# Surface-limited lifetime of a slab: comments in the margin

**Beside "consider a slab with two recombining faces".** The slab occupies $-W/2<x<W/2$. The excess carrier density is $\Delta n(x,t)\ge 0$, with constant diffusivity $D>0$, constant bulk lifetime $\tau_b$ and the same constant surface recombination velocity $S>0$ on both faces:

$$\partial_t\Delta n=D\,\partial_x^2\Delta n-\frac{\Delta n}{\tau_b},\qquad \mp D\,\partial_x\Delta n=S\,\Delta n\ \text{ at }\ x=\pm\frac W2 .$$

Put $\Delta n=e^{-t/\tau_b}\,v$. The bulk term cancels, the face conditions keep their form, and $\partial_t v=D\,\partial_x^2v$. If $v$ finally decays as $e^{-t/\tau_s}$, then $\Delta n$ decays at the rate $1/\tau_b+1/\tau_s$. The surface-limited lifetime $\tau_s$ can therefore be found from $v$ alone.

**Beside "try a cosine".** For $v=\cos(ax)\,e^{-Da^2t}$ the face condition reads $Da\sin(aW/2)=S\cos(aW/2)$. With $u=aW/2$ and $b=SW/(2D)$,

$$u\tan u=b,\qquad \tau=\frac{1}{Da^2}=\frac{W^2}{4Du^2}.$$

**Beside "insert numbers".** The model is a SiC membrane with oxidised faces, $W=$ 50 µm and $S=$ 100 cm/s. Its ambipolar diffusivity is assumed to be $D=$ 4 cm²/s. This gives $b=$ 0.0625.

## A wrong attempt

> **Wrong from line 2 onwards; the answer in line 4 is false.**
>
> 1. Since $\tan u=b/u$, the positive roots obey $u=n\pi+\arctan(b/u)$ with $n=0,1,2,\dots$
> 2. For small $b$ the root with $n=0$ lies near zero. It describes a flat profile, which has no gradient and feeds no carriers to the faces. It is the trivial solution and is dropped.
> 3. The slowest decay then belongs to $n=1$, with $u_1=$ 3.161.
> 4. Hence $\tau_s=W^2/(4Du_1^2)=$ 0.156 µs.

**The symptom.** Let $S\to0$ in the wrong answer. Then $b\to0$, $u_1\to\pi$, and the claimed lifetime tends to $W^2/(4\pi^2D)=$ 0.158 µs. But integrating the diffusion equation over the slab gives

$$\frac{d}{dt}\int_{-W/2}^{W/2}v\,dx=-S\left[v(W/2,t)+v(-W/2,t)\right],$$

which vanishes at $S=0$. A positive total excess is then conserved, so its surface-limited lifetime must diverge.

The profile gives a second sign. Since $\pi<u_1<3\pi/2$, the function $\cos(2u_1x/W)$ is positive at the centre and negative at the faces. By the maximum principle a density that starts nonnegative stays nonnegative, so it cannot end in this shape.

**The faulty line.** It is line 2. The trivial candidate $u=0$ would require $0=b$, so for $S>0$ it is not a root at all. The root with $n=0$ is a different number, $u_0=$ 0.247. Its profile does have a gradient at each face, of magnitude $Sv/D$, and this is what the recombination flux $Sv$ demands. A small gradient is not a zero flux.

## The mended derivation

**Beside "the slowest mode".** Three gaps have to be closed: the sign of the decay rates, the odd modes, and the presence of the slowest mode in the initial density.

*Sign.* Let a mode satisfy $-D\varphi''=\lambda\varphi$ with the face conditions. Multiply by $\varphi$ and integrate by parts:

$$\lambda\int\varphi^2dx=D\int\varphi'^2dx+S\left[\varphi^2(W/2)+\varphi^2(-W/2)\right].$$

The right side is positive, because zero would require a constant $\varphi$ that vanishes at the faces. Thus $\lambda=Da^2$ with real $a>0$, and by the symmetry of the slab the modes are $\cos(ax)$ or $\sin(ax)$.

*Order.* The even condition $u\tan u=b$ needs $\tan u>0$. On each interval $(n\pi,\,n\pi+\pi/2)$ the left side rises from 0 to infinity, so there is one root per interval. The odd modes obey $u\cot u=-b$, which needs $\cot u<0$ and hence $u>\pi/2$. The smallest root of both families is therefore the even one with

$$0<u_0<\frac{\pi}{2}.$$

This inequality is the part of the eigenvalue condition that selects the asymptotic mode.

*Presence.* The face conditions make the modes orthogonal, and by the Sturm–Liouville theorem they form a complete set. The coefficient of the slowest mode is

$$c_0=\frac{\int\varphi_0\,v(x,0)\,dx}{\int\varphi_0^2\,dx},\qquad \varphi_0=\cos\frac{2u_0x}{W}.$$

Because $u_0<\pi/2$, $\varphi_0$ is positive throughout the slab. Hence $c_0>0$ for every nonnegative initial density that is not identically zero. All other terms decay faster, and

$$\tau_s=\frac{W^2}{4Du_0^2}.$$

**Beside "a convenient interpolation is".** The formula

$$\tau_{\rm int}=\frac{W}{2S}+\frac{W^2}{\pi^2D}$$

adds two limiting lifetimes. For $b\to0$, $u_0^2\to b$ in leading order, which gives $W/(2S)$. For $b\to\infty$, $u_0\to\pi/2$, which gives $W^2/(\pi^2D)$. At small $b$ the next term of the true lifetime follows from

$$\frac1{u_0^2}-\frac1b=\frac{1-u_0\cot u_0}{u_0^2}\to\frac13,$$

so it is $W^2/(12D)$. The interpolation has $W^2/(\pi^2D)$ in its place, which is larger because $\pi^2<12$.

**Beside "accurate to about 5 percent".** Eliminate $b$ with $1/b=\cot u_0/u_0$:

$$\frac{\tau_{\rm int}}{\tau_s}=u_0\cot u_0+\frac{4u_0^2}{\pi^2}.$$

Write $s=u_0^2$ and use $u\cot u=1-2\sum_{m\ge1}\zeta(2m)(u/\pi)^{2m}$ for $|u|<\pi$, where $\zeta$ is the Riemann zeta function:

$$\frac{\tau_{\rm int}}{\tau_s}-1=\left(\frac4{\pi^2}-\frac13\right)s-2\sum_{m\ge2}\frac{\zeta(2m)}{\pi^{2m}}\,s^m .$$

This function of $s$ is strictly concave and vanishes at both ends, $s=0$ and $s=\pi^2/4$. It is therefore positive in between and has a single maximum. The interpolation overestimates $\tau_s$ for every finite $b>0$, by at most 5.06 %, reached at $b=$ 2.6.

## The size of the error

**Beside the numerical result.** For the model membrane the two roots compare as follows. The last column is the share of carriers that each mode holds at $t=0$ when the initial density is uniform. Projection of a constant on $\cos(2ux/W)$ gives this share as

$$p=\frac{2\sin^2u}{u\,(u+\sin u\cos u)} .$$

| Root | $u$ | Lifetime (µs) | Share $p$ |
|---|---|---|---|
| $n=0$, slowest mode | 0.247 | 25.5 | 0.99992 |
| $n=1$, wrong choice | 3.161 | 0.156 | 7.8 × 10⁻⁵ |

The slip makes the surface-limited lifetime too short by the factor $(u_1/u_0)^2=$ 163. The interpolation gives 25.6 µs, an overestimate of 0.43 %. These values belong to the model with its assumed diffusivity.

The surface recombination velocity $S$ is varied in the plot of the two lifetimes, with $W=$ 50 µm and $D=$ 4 cm²/s held fixed. Towards small $S$ the lifetime of the slowest mode keeps growing, while that of the wrong root levels off. Towards large $S$ the slowest mode approaches the diffusion limit $W^2/(\pi^2D)$, and the wrong root stays below it throughout.

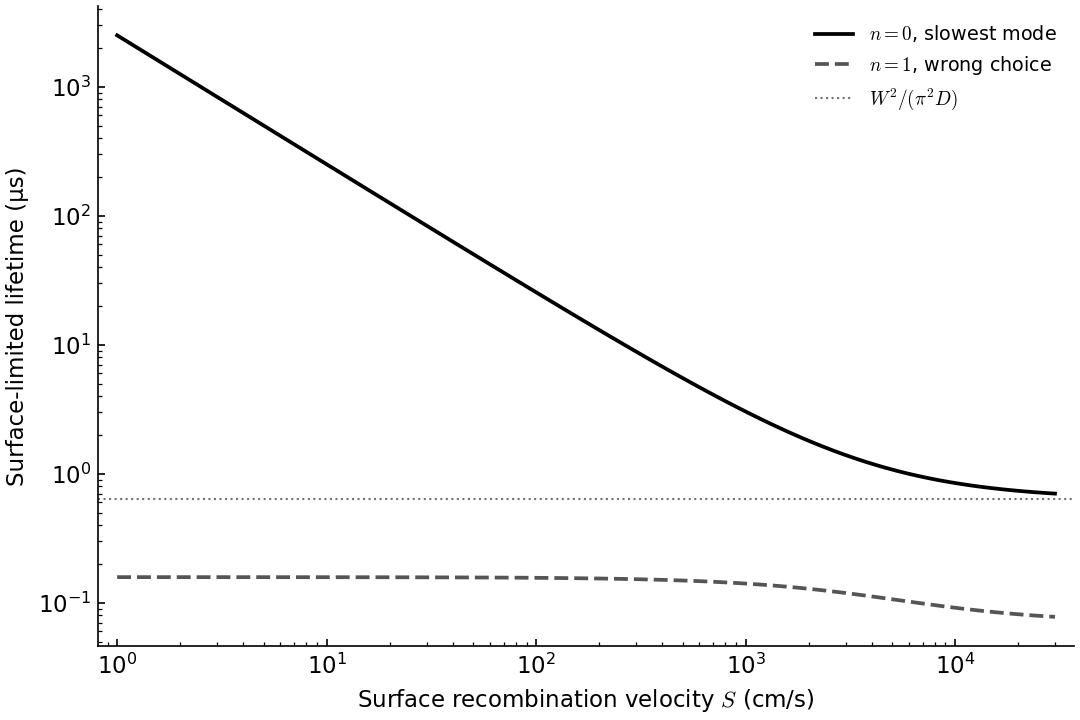

